# Appendix: Ionised fraction of thermalised metal diffusing through a post-ionisation plasma

Metal atoms that have lost their ejection energy to the process gas cross the space between target and wafer by diffusion. A plasma sustained in that space ionises some of them on the way. This appendix derives the fraction of the injected neutral flux that arrives still neutral, and then the ionised fraction of the metal flux at the wafer. The two are distinct, because an ion made in the gap may leave through either face.

## 1. Premises and conventions

The plasma fills a slab $0<x<L$. The face $x=0$ lies towards the magnetron and the face $x=L$ is the wafer. All quantities depend on $x$ alone, and fluxes are positive towards the wafer. The premises are these.

1. **Steady state.** Densities and fluxes are constant in time, or are averages over the rf period that obey the same linear equations with constant coefficients.
2. **Thermalised trace metal.** The metal has the gas temperature $T$ throughout the slab and is dilute in a uniform gas at rest. The mean free path of the metal atoms is short compared with the length over which their density changes. The neutral flux is then given by Fick's law with a constant diffusion coefficient $D$.
3. **Uniform ionisation.** Each neutral metal atom is ionised at the constant frequency $\nu>0$. Ions do not recombine in the volume.
4. **Injection.** The net neutral flux at $x=0$ is $J_0$. It equals the neutral flux entering the slab minus the neutral flux leaving it through the same face. Metal that reaches this face as an ion and is re-emitted as a neutral is counted in the entering flux.
5. **Absorption.** The wafer removes every arriving neutral. In the diffusion description this is first written as $n(L)=0$, where $n$ is the neutral density. Section 5 replaces this condition by one with a finite removal speed.

Premises 1 to 5 fix the neutral flux. Ion transport needs a further premise, which is stated in Section 4.

## 2. Neutral balance and its solution

Consider the layer between $x$ and $x+\mathrm dx$. Neutrals enter at the rate $J(x)$ per unit area and leave at the rate $J(x+\mathrm dx)$, while $\nu n\,\mathrm dx$ are ionised per unit area and time. In steady state these rates balance, so

$$\frac{\mathrm dJ}{\mathrm dx}=-\nu n,\qquad J=-D\frac{\mathrm dn}{\mathrm dx}.$$

Inserting the second relation into the first, with $D$ constant, gives

$$\frac{\mathrm d^2n}{\mathrm dx^2}=\frac{n}{\ell^2},\qquad \ell=\sqrt{\frac{D}{\nu}}.$$

The length $\ell$ is the ionisation length of the diffusing neutrals. The general solution can be written about the wafer face as

$$n(x)=A\sinh\frac{L-x}{\ell}+B\cosh\frac{L-x}{\ell}.$$

At $x=L$ the first term vanishes and the second equals $B$. The condition $n(L)=0$ therefore requires $B=0$. Differentiation of the remaining term gives

$$J(x)=-D\frac{\mathrm dn}{\mathrm dx}=\frac{DA}{\ell}\cosh\frac{L-x}{\ell}.$$

The sign is positive because the derivative of $L-x$ is $-1$. Define the dimensionless thickness $\Lambda=L/\ell$. The condition $J(0)=J_0$ gives $A=J_0\ell/(D\cosh\Lambda)$, and hence

$$n(x)=\frac{J_0\ell}{D}\,\frac{\sinh[(L-x)/\ell]}{\cosh\Lambda},\qquad
J(x)=J_0\,\frac{\cosh[(L-x)/\ell]}{\cosh\Lambda}.$$

Both constants are fixed by the two boundary conditions, so the solution is unique.

## 3. Surviving neutral fraction

At the wafer the hyperbolic cosine in the numerator equals 1. The surviving neutral fraction is

$$\boxed{S\equiv\frac{J(L)}{J_0}=\frac{1}{\cosh(L/\ell)},\qquad \ell=\sqrt{D/\nu}.}$$

The fraction ionised in the slab follows from integrating the neutral balance:

$$\frac1{J_0}\int_0^L\nu n\,\mathrm dx=\frac{J_0-J(L)}{J_0}=1-S.$$

Two limits show how the thickness enters. For $\Lambda\to0$ the expansion $\cosh\Lambda=1+\Lambda^2/2+\dots$ gives

$$1-S\simeq\frac{\Lambda^2}{2}=\nu\,\frac{L^2}{2D}.$$

The ionised part is then the ionisation frequency multiplied by the time $L^2/(2D)$. This time is the number of neutrals per unit area without ionisation, divided by the net flux $J_0$. Indeed, for $\nu=0$ the density is $n=J_0(L-x)/D$, which integrates to $J_0L^2/(2D)$ neutrals per unit area.

For large $\Lambda$, writing the hyperbolic cosine in exponentials gives

$$S=\frac{2e^{-\Lambda}}{1+e^{-2\Lambda}}\simeq2e^{-\Lambda}.$$

The factor 2 comes from the absorbing wafer. In a half-space without a wafer the decaying solution is $n\propto e^{-x/\ell}$, and its flux at depth $L$ is $J_0e^{-\Lambda}$. The condition $n(L)=0$ steepens the density gradient at the wafer and doubles the flux there in this limit.

## 4. Ionised fraction of the metal flux at the wafer

Let $J_i$ be the flux of metal ions. The ionised fraction of the arriving metal flux is

$$F=\frac{J_i(L)}{J_i(L)+J(L)}.$$

Let $b$ be the fraction of the ions made in the slab that leaves through the wafer face. Then $J_i(L)=b(1-S)J_0$, and

$$F=\frac{b(1-S)}{b(1-S)+S}.$$

If a directed force carries every ion to the wafer, $b=1$ and $F=1-S$. The neutral solution is unchanged by such a force, since without recombination the ion density does not enter the neutral balance.

The value of $b$ can be derived for a field-free slab. The additional premise is as follows.

6. **Field-free ion diffusion.** The electron density is uniform and is neutralised mainly by gas ions. The electrons are isothermal and in Boltzmann equilibrium, so the uniform density implies a uniform time-averaged potential in the slab. No other mean force acts on the metal ions, which diffuse with a constant coefficient $D_i$. Sheaths outside the two faces remove arriving ions fast enough to set the ion density $n_i$ to zero at $x=0$ and $x=L$.

Each ionisation event removes one neutral and adds one ion. The ion balance is therefore

$$D_i\frac{\mathrm d^2n_i}{\mathrm dx^2}=-\nu n.$$

Adding the neutral equation $D\,\mathrm d^2n/\mathrm dx^2=\nu n$ cancels the source:

$$\frac{\mathrm d^2}{\mathrm dx^2}\left(Dn+D_in_i\right)=0.$$

The sum $Dn+D_in_i$ is thus linear in $x$. It equals $Dn(0)$ at the magnetron face, where $n_i=0$, and vanishes at the wafer, where both densities vanish. Hence

$$Dn(x)+D_in_i(x)=Dn(0)\left(1-\frac xL\right).$$

This also shows that $n_i$ is positive inside the slab. The neutral density has a positive second derivative, so it lies below the straight line joining its end values, and $D_in_i$ is the difference between that line and $Dn$.

The total metal flux is minus the slope of the linear sum. With $Dn(0)=J_0\ell\tanh\Lambda$ from Section 2,

$$J+J_i=\frac{Dn(0)}{L}=J_0\,\frac{\tanh\Lambda}{\Lambda}.$$

Subtracting the neutral flux at the wafer gives

$$\frac{J_i(L)}{J_0}=\frac{\tanh\Lambda}{\Lambda}-\frac1{\cosh\Lambda}.$$

Division by the total flux yields the ionised fraction

$$\boxed{F=1-\frac{\Lambda}{\sinh\Lambda}.}$$

The ion diffusion coefficient has cancelled. It sets the ion density, but with equal absorbing conditions at both faces it does not set the division of the ions between them.

At the magnetron face the ion flux is $J_i(0)=-J_0(1-\tanh\Lambda/\Lambda)$. It is negative because $\tanh\Lambda<\Lambda$ for $\Lambda>0$, so part of the ionised metal returns to that face. Consequently $b<1$. Since $F$ increases with $b$ at fixed $S$, the field-free value of $F$ lies below $1-S$. For $\Lambda\to0$, expansion gives $F\simeq\Lambda^2/6$, which is one third of the limiting value of $1-S$. In this limit one ion in three leaves through the wafer face, because most ions are made near the magnetron face, where the neutral density is highest.

The plot below shows $F$ against $\Lambda$ for field-free ion diffusion and for a directed force that carries every ion to the wafer, both with $n(L)=0$. Half of the arriving metal flux is ionised at $\Lambda$ = 2.18 in the field-free slab, but already at $\Lambda$ = 1.32 with the directed force. The two curves are furthest apart at intermediate thickness and both approach 1 in thick slabs.

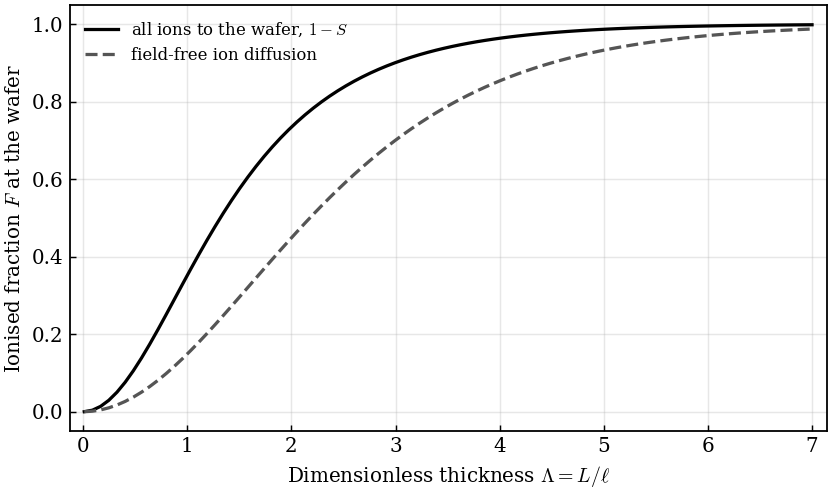

## 5. Finite removal speed of neutrals

A thermal gas cannot cross a surface at unlimited speed, so a finite flux requires a finite density at the wafer. To find it, take the velocity distribution of the neutrals as a Maxwellian $f_M$, normalised to 1, with a correction linear in the normal velocity:

$$f=n f_M\,(1+a v_x).$$

The net flux is $J=na\langle v_x^2\rangle$, where the average is over $f_M$. Half of this average comes from $v_x>0$ and half from $v_x<0$. The fluxes towards and away from the wafer are therefore

$$J^{\pm}=\frac{n\bar v}{4}\pm\frac J2,\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}},$$

with $m$ the mass of the metal atom. A wafer that removes every arriving neutral returns none, so $J^-=0$ and

$$J(L)=w\,n(L),\qquad w=\frac{\bar v}{2}.$$

The general solution of Section 2 now keeps both terms. At the wafer $B=n(L)=J(L)/w$ and $A=J(L)\ell/D$. The flux at the magnetron face is

$$J_0=\frac D\ell\left(A\cosh\Lambda+B\sinh\Lambda\right)
=J(L)\left(\cosh\Lambda+\frac{D}{w\ell}\sinh\Lambda\right).$$

The surviving fraction becomes

$$S_w=\frac{1}{\cosh\Lambda+\delta\sinh\Lambda},\qquad \delta=\frac{D}{w\ell}=\frac{2D}{\bar v\,\ell}.$$

For $\delta\to0$ it reduces to $1/\cosh\Lambda$. A positive $\delta$ lowers the surviving fraction.

## 6. Dependence on pressure and electron density

Let the metal be ionised by electron impact with rate coefficient $k_{iz}$, so that $\nu=n_ek_{iz}$ for electron density $n_e$. For hard spheres with centre distance $d$ at contact, the first Chapman–Enskog approximation for a dilute metal in a gas of density $n_g$ is

$$D=\frac{3}{8n_gd^2}\sqrt{\frac{k_BT}{2\pi\mu}},\qquad \mu=\frac{mM}{m+M},\qquad n_g=\frac{p}{k_BT},$$

where $M$ is the mass of the gas atom and $p$ the gas pressure. Substitution in $\Lambda^2=L^2\nu/D$ gives

$$\Lambda^2=\frac{8}{3}\,\frac{p\,n_e\,k_{iz}\,d^2L^2\sqrt{2\pi\mu}}{(k_BT)^{3/2}}.$$

At fixed $T$ and $k_{iz}$, the thickness $\Lambda$ is proportional to $L\sqrt{p\,n_e}$. Raising the pressure acts through slower diffusion, and raising the electron density acts through faster ionisation. Equal relative changes of the two have the same effect on $S$ and on the field-free $F$.

The mean free path of a metal atom follows from its mean speed divided by its collision frequency $n_g\pi d^2\sqrt{8k_BT/(\pi\mu)}$:

$$\lambda=\frac{1}{n_g\pi d^2\sqrt{1+m/M}}.$$

Premise 2 requires $\lambda$ to be short compared with $\ell$ and $L$.

## 7. Numerical illustration: titanium and an internal rf coil

Consider Ti thermalised in argon process gas between a magnetron and a wafer, with an internal rf coil sustaining the plasma. The given conditions are $p$ = 4 Pa, $T$ = 500 K and $L$ = 10 cm. The atomic masses are 47.867 amu for Ti and 39.948 amu for Ar. The model uses an assumed uniform electron density of 5 × 10¹⁰ cm⁻³, an assumed ionisation rate coefficient of 2 × 10⁻⁸ cm³ s⁻¹ and an assumed contact distance $d$ = 0.35 nm. The results below belong to this model.

The gas density is 5.79 × 10¹⁴ cm⁻³. The formulas of Section 6 then give

- $D$ = 0.921 m² s⁻¹ and $\nu$ = 1000 s⁻¹;
- $\ell=\sqrt{D/\nu}$ = 3.03 cm and $\Lambda=L/\ell$ = 3.30;
- $\lambda$ = 0.302 cm, which is less than one fifth of $\ell$.

The fluxes, as percentages of the injected net neutral flux $J_0$, are as follows for the condition $n(L)=0$ and field-free ion diffusion.

| Quantity | Formula | Percentage of $J_0$ |
|---|---|---|
| Neutrals reaching the wafer | $1/\cosh\Lambda$ | 7.40 |
| Metal ionised in the slab | $1-1/\cosh\Lambda$ | 92.6 |
| Ions reaching the wafer | $\tanh\Lambda/\Lambda-1/\cosh\Lambda$ | 22.9 |
| Ions returning to the magnetron face | $1-\tanh\Lambda/\Lambda$ | 69.7 |

The ionised fraction of the metal flux at the wafer is $F=1-\Lambda/\sinh\Lambda$ = 75.5 %. If a directed force carried all ions to the wafer, it would be $1-S$ = 92.6 %.

With the finite removal speed of Section 5, $\delta$ = 0.129, and the surviving neutral fraction changes from 7.40 % to 6.56 %.